\appendix
\section{Two derivations of the thermionic emission law}

\subsection{Model and conventions}

A metal fills the half-space $x<0$ and an n-type semiconductor the half-space $x>0$. The contact is planar and uniform, the state is stationary, and both sides have the temperature $T$. We write $q>0$ for the elementary charge, $k_B$ for the Boltzmann constant and $h=2\pi\hbar$ for the Planck constant. The current is carried by electrons in one parabolic conduction-band valley with isotropic mass $m^*$ and spin degeneracy 2. Holes and recombination are left out of the model.

Energies are measured from the Fermi level of the metal, $\mu_m=0$. The voltage $V$ drops across the depletion layer $0<x<W$ and is positive when the metal is positive, so the neutral semiconductor has the Fermi level $\mu_s=qV$. The current density $J$ is positive when the net flow of electrons goes from the semiconductor into the metal.

The conduction-band edge $E_c(x)$ has its maximum at the interface and falls monotonically to its value in the neutral region:
\begin{equation}
E_c(0)=q\phi_B,\qquad E_c(W)=qV+q\xi .
\label{eq:edges}
\end{equation}
The barrier height $\phi_B$ is taken to be independent of $V$, and $q\xi$ is the distance from the Fermi level up to the band edge in the neutral region. The band bending is therefore
\begin{equation}
E_c(0)-E_c(W)=q(V_{bi}-V),\qquad V_{bi}=\phi_B-\xi ,
\label{eq:bending}
\end{equation}
and we require $V<V_{bi}$. The barrier transmits every electron whose motion normal to the interface carries it to the top, and it reflects all others. For Maxwellian electrons we shall obtain
\begin{equation}
J=A^*T^2\exp\left(-\frac{q\phi_B}{k_BT}\right)\left[\exp\left(\frac{qV}{k_BT}\right)-1\right],
\qquad
A^*=\frac{4\pi q m^*k_B^2}{h^3},
\label{eq:law}
\end{equation}
first from the kinetic theory of a classical gas and then by counting quantum conduction channels.

\subsection{First route: flux of a Maxwellian gas}

The neutral region is treated as a nondegenerate gas in equilibrium, with $q\xi\gg k_BT$. Phase space holds $2/h^3$ states per unit volume, spin included, and each state is occupied with the Boltzmann probability. The density of electrons with momentum in $d^3p$ is
\begin{equation}
dn=\frac{2}{h^3}\exp\left(-\frac{q\xi+p^2/2m^*}{k_BT}\right)d^3p .
\label{eq:maxwell}
\end{equation}
Each Cartesian component contributes a Gaussian integral equal to $(2\pi m^*k_BT)^{1/2}$, so the total density is
\begin{equation}
n=N_c\exp\left(-\frac{q\xi}{k_BT}\right),\qquad
N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}.
\label{eq:density}
\end{equation}
Let $u=-dx/dt$ be the velocity towards the metal. Integrating Eq.~\eqref{eq:maxwell} over the two transverse momenta leaves the distribution
\begin{equation}
g(u)\,du=n\left(\frac{m^*}{2\pi k_BT}\right)^{1/2}\exp\left(-\frac{m^*u^2}{2k_BT}\right)du ,
\label{eq:gu}
\end{equation}
which we take to describe the electrons entering the depletion layer at $x=W$ with $u>0$.

Inside the layer the electrons move classically and without collisions. The force has no transverse component, and the normal motion obeys $m^*\,du/dt=dE_c/dx$. Hence $m^*u^2/2+E_c(x)$ is constant along a trajectory. By Eq.~\eqref{eq:bending}, an electron reaches the top if its velocity at $x=W$ exceeds the threshold $u_0$ defined by
\begin{equation}
\tfrac12 m^*u_0^2=q(V_{bi}-V).
\label{eq:threshold}
\end{equation}
Electrons in the interval $du$ cross the plane $x=W$ at the rate $u\,g(u)\,du$ per unit area. In a stationary state those above threshold enter the metal at the same rate, and they carry the current density
\begin{equation}
J_{s\to m}=q\int_{u_0}^{\infty}u\,g(u)\,du
=qnv_R\exp\left(-\frac{m^*u_0^2}{2k_BT}\right),
\qquad
v_R=\left(\frac{k_BT}{2\pi m^*}\right)^{1/2}.
\label{eq:flux}
\end{equation}
The integral follows from the substitution $w=m^*u^2/2k_BT$, for which $u\,du=(k_BT/m^*)\,dw$. Inserting Eqs.~\eqref{eq:density} and \eqref{eq:threshold} and using $\xi+V_{bi}=\phi_B$ eliminates $\xi$, and with it the doping:
\begin{equation}
J_{s\to m}=qN_cv_R\exp\left(-\frac{q(\phi_B-V)}{k_BT}\right).
\label{eq:forward}
\end{equation}
The prefactor is
\begin{equation}
qN_cv_R=\frac{2q\,(2\pi m^*k_BT)^{3/2}}{h^3}\left(\frac{k_BT}{2\pi m^*}\right)^{1/2}
=\frac{4\pi q m^*k_B^2}{h^3}\,T^2=A^*T^2 .
\label{eq:prefactor}
\end{equation}

The opposite flow is fixed by an equilibrium argument. Electrons in the metal keep their equilibrium distribution and face the barrier $q\phi_B$ at every bias. Those that pass the top are driven away from the interface by the field and are absorbed in the neutral region. Their current density $J_{m\to s}$ is thus independent of $V$. At $V=0$ the contact is in equilibrium and the net current vanishes, so
\begin{equation}
J_{m\to s}=J_{s\to m}\big|_{V=0}=A^*T^2\exp\left(-\frac{q\phi_B}{k_BT}\right).
\label{eq:reverse}
\end{equation}
The difference $J=J_{s\to m}-J_{m\to s}$ is Eq.~\eqref{eq:law}.

\subsection{Second route: counting conduction channels}

We now regard the contact as an elastic scatterer between two reservoirs. Each reservoir absorbs the waves that reach it and fills its outgoing states with the Fermi--Dirac distribution
\begin{equation}
f_i(E)=\frac{1}{1+\exp[(E-\mu_i)/k_BT]},\qquad i=s,m .
\label{eq:fermi}
\end{equation}
Take a large cross-section $S$ with periodic boundary conditions. Translational invariance along the interface conserves the transverse wave vector $\mathbf K$, whose allowed values have the density $S/(2\pi)^2$ in the $\mathbf K$ plane. In the semiconductor the envelope function separates as $e^{i\mathbf K\cdot\boldsymbol\rho}\chi(x)$, with $\boldsymbol\rho$ the transverse position, and
\begin{equation}
-\frac{\hbar^2}{2m^*}\frac{d^2\chi}{dx^2}+E_c(x)\,\chi=\varepsilon\chi ,
\qquad
\varepsilon=E-\frac{\hbar^2K^2}{2m^*}.
\label{eq:channel}
\end{equation}
Each $\mathbf K$ thus labels an independent one-dimensional channel.

In a normalisation length $L$ of the neutral region, the states travelling towards the metal have wave numbers $\kappa>0$ spaced by $2\pi/L$. Each carries the current $qv/L$, where $v=\hbar^{-1}dE/d\kappa$ is the group velocity, and is transmitted with probability $\mathcal T(E,\mathbf K)$. With both spins, the semiconductor sends through one channel the current
\begin{equation}
I_{s\to m}=2\int_0^\infty\frac{L\,d\kappa}{2\pi}\,\frac{q}{L\hbar}\frac{dE}{d\kappa}\,\mathcal T f_s
=\frac{2q}{h}\int \mathcal T f_s\,dE .
\label{eq:onechannel}
\end{equation}
The velocity has cancelled against the density of states. The same expression, with $f_m$ in place of $f_s$, therefore holds for the waves sent by the metal, whatever its dispersion.

We suppose that the metal offers one incoming and one outgoing propagating state in each transmitting channel. Conservation of current then makes the scattering matrix a unitary $2\times2$ matrix. Let $r$ and $t$ be the reflection and transmission amplitudes for incidence from the semiconductor, and $t'$ the transmission amplitude from the metal. Normalisation of the column and of the row containing $r$ gives $|t|^2=1-|r|^2=|t'|^2$. Both directions share one $\mathcal T$, and the sum over channels is the Landauer formula
\begin{equation}
J=\frac{2q}{h}\int M(E)\,[f_s(E)-f_m(E)]\,dE ,
\qquad
M(E)=\int\frac{d^2K}{(2\pi)^2}\,\mathcal T(E,\mathbf K).
\label{eq:landauer}
\end{equation}

The premise on the barrier sets $\mathcal T=1$ for $\varepsilon>q\phi_B$ and $\mathcal T=0$ otherwise. No channel is open for $E<q\phi_B$. At higher energies the open channels fill a disc with $K_{\max}^2=2m^*(E-q\phi_B)/\hbar^2$, and their number per unit area is
\begin{equation}
M(E)=\frac{\pi K_{\max}^2}{(2\pi)^2}=\frac{2\pi m^*}{h^2}\,(E-q\phi_B).
\label{eq:modes}
\end{equation}
The substitution $y=(E-q\phi_B)/k_BT$ extracts a factor $(k_BT)^2$ from Eq.~\eqref{eq:landauer} and gives
\begin{equation}
J=\frac{4\pi q m^*k_B^2}{h^3}\,T^2\,[\mathcal F_1(\eta_s)-\mathcal F_1(\eta_m)],
\qquad
\mathcal F_1(\eta)=\int_0^\infty\frac{y\,dy}{1+e^{y-\eta}},
\label{eq:fd}
\end{equation}
where $\eta_s=q(V-\phi_B)/k_BT$ and $\eta_m=-q\phi_B/k_BT$. When both Fermi levels lie many $k_BT$ below the top, the occupation factor tends to $e^{\eta-y}$ and $\mathcal F_1(\eta)$ tends to $e^\eta$. The bracket becomes $e^{\eta_s}-e^{\eta_m}$, which is again Eq.~\eqref{eq:law}.

This last step has a simple error bound. Differentiating under the integral and integrating by parts gives $d\mathcal F_1/d\eta=\ln(1+e^\eta)$. The Fermi--Dirac current $J_{FD}$ of Eq.~\eqref{eq:fd} and the Maxwellian current $J_M$ of Eq.~\eqref{eq:law} can then be written as
\begin{equation}
J_{FD}=A^*T^2\int_{\eta_m}^{\eta_s}\ln(1+e^\eta)\,d\eta ,
\qquad
J_M=A^*T^2\int_{\eta_m}^{\eta_s}e^\eta\,d\eta .
\label{eq:pair}
\end{equation}
Since $0<z-\ln(1+z)<z^2/2$ for $z>0$, it follows for $V\neq0$ that
\begin{equation}
0<1-\frac{J_{FD}}{J_M}<\frac{e^{2\eta_s}-e^{2\eta_m}}{4\,(e^{\eta_s}-e^{\eta_m})}
=\frac{e^{\eta_s}+e^{\eta_m}}{4}.
\label{eq:bound}
\end{equation}

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes use a uniform planar contact, one isotropic parabolic valley, a common temperature, and reservoirs that stay in equilibrium while current flows. Both take the passage through the depletion layer to be free of collisions. Both impose a step-like transmission, which excludes tunnelling below the top and reflection above it. They also weight the states alike. At fixed transverse momentum $\mathbf p_\perp=\hbar\mathbf K$, the normal momentum $p_u=m^*u$ satisfies $u\,dp_u=dE$, so
\begin{equation}
\frac{2}{h^3}\,u\,dp_u\,d^2p_\perp=\frac{2}{h}\,dE\,\frac{d^2K}{(2\pi)^2}.
\label{eq:measure}
\end{equation}
The left side is the measure of the kinetic flux and the right side that of the channel sum, which is why the two constants $A^*$ coincide.

\paragraph{The kinetic route.}
This route assumes classical trajectories and a Maxwellian gas throughout the conduction band of the neutral region, that is, $n\ll N_c$. The Planck constant enters through the density of states in phase space. The flow out of the metal is inferred from equilibrium at $V=0$, so no description of the metal's states is needed. In exchange, that flow must be independent of bias, and this is where the constancy of $\phi_B$ is used.

\paragraph{The channel route.}
This route assumes elastic scattering that conserves $\mathbf K$, and a propagating state in the metal for each open channel. It calculates both flows, and $J=0$ at $V=0$ comes out as a result. Neither $n$ nor $N_c$ appears. The statistical condition is $e^{\eta_s},e^{\eta_m}\ll1$, which concerns the states above the barrier and leaves those at the bulk band edge unrestricted. Because the argument never compares two biases, it also holds for a barrier $\phi_B=\phi_0+\gamma V$ with constant $\gamma$, for which Eq.~\eqref{eq:law} becomes
\begin{equation}
J=A^*T^2\exp\left(-\frac{q\phi_0}{k_BT}\right)\exp\left(\frac{(1-\gamma)qV}{k_BT}\right)\left[1-\exp\left(-\frac{qV}{k_BT}\right)\right].
\label{eq:biasdep}
\end{equation}

\subsection{A model of Ni on n-type 4H-SiC}

We represent the contact at $T=500$~K by a single isotropic valley with the assumed mass $m^*=0.4\,m_e$, where $m_e$ is the free-electron mass. We further assume a constant barrier $\phi_B=1.5$~V and an electron density $n=1.0 \times 10^{16}\ \mathrm{cm^{-3}}$. This barrier places the Fermi level of the metal inside the band gap of 4H-SiC, whose compiled value is $3.26$~eV (Deguchi 2016, temperature not stated). The results that follow rest on the assumed parameters and belong to the model.

How strongly does the forward current of this contact depend on bias and temperature? The figure shows Eq.~\eqref{eq:law} at $T=400$, $500$ and $600$~K, with $\phi_B=1.5$~V and $m^*=0.4\,m_e$ held fixed and the bias below $V_{bi}$ throughout. Once $V$ exceeds a few $k_BT/q$, $\ln J$ rises linearly with slope $q/k_BT$, so a warmer contact has a flatter curve but carries more current at every bias shown.

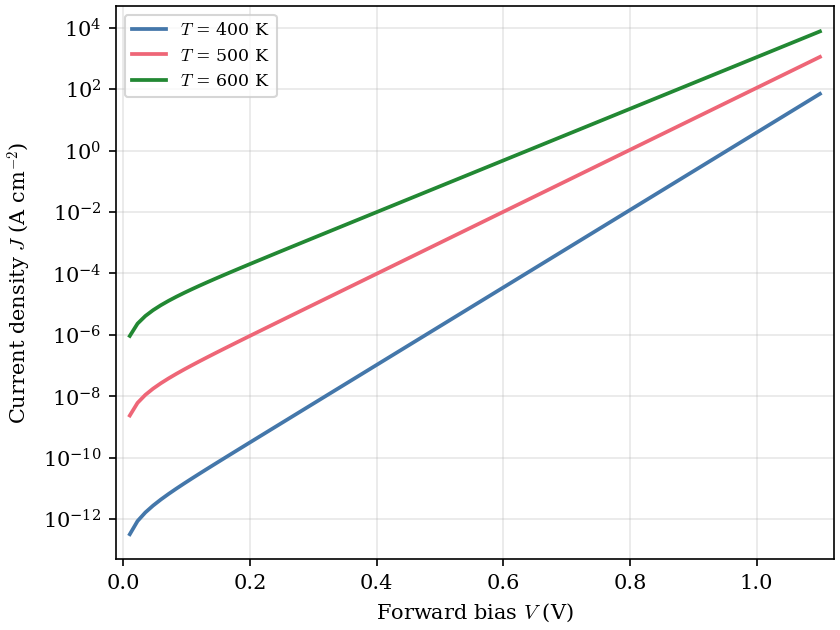

The kinetic route gives $N_c=1.37 \times 10^{19}\ \mathrm{cm^{-3}}$ and $v_R=5.49 \times 10^{6}\ \mathrm{cm\,s^{-1}}$. Its statistical condition is met, with $n/N_c=7.32 \times 10^{-4}$. Then $\xi=0.311$~V, and the bias is restricted to values below $V_{bi}=1.19$~V. The Richardson constant is $A^*=48.1\ \mathrm{A\,cm^{-2}\,K^{-2}}$, and the saturation current density of Eq.~\eqref{eq:reverse} is $9.13 \times 10^{-9}\ \mathrm{A\,cm^{-2}}$.

Equation~\eqref{eq:law} yields $J=0.00100\ \mathrm{A\,cm^{-2}}$ at $V=0.5$~V and $J=110\ \mathrm{A\,cm^{-2}}$ at $V=1.0$~V. At the higher bias, Eq.~\eqref{eq:bound} limits the relative difference between the Fermi--Dirac and Maxwellian currents to $2.3 \times 10^{-6}$.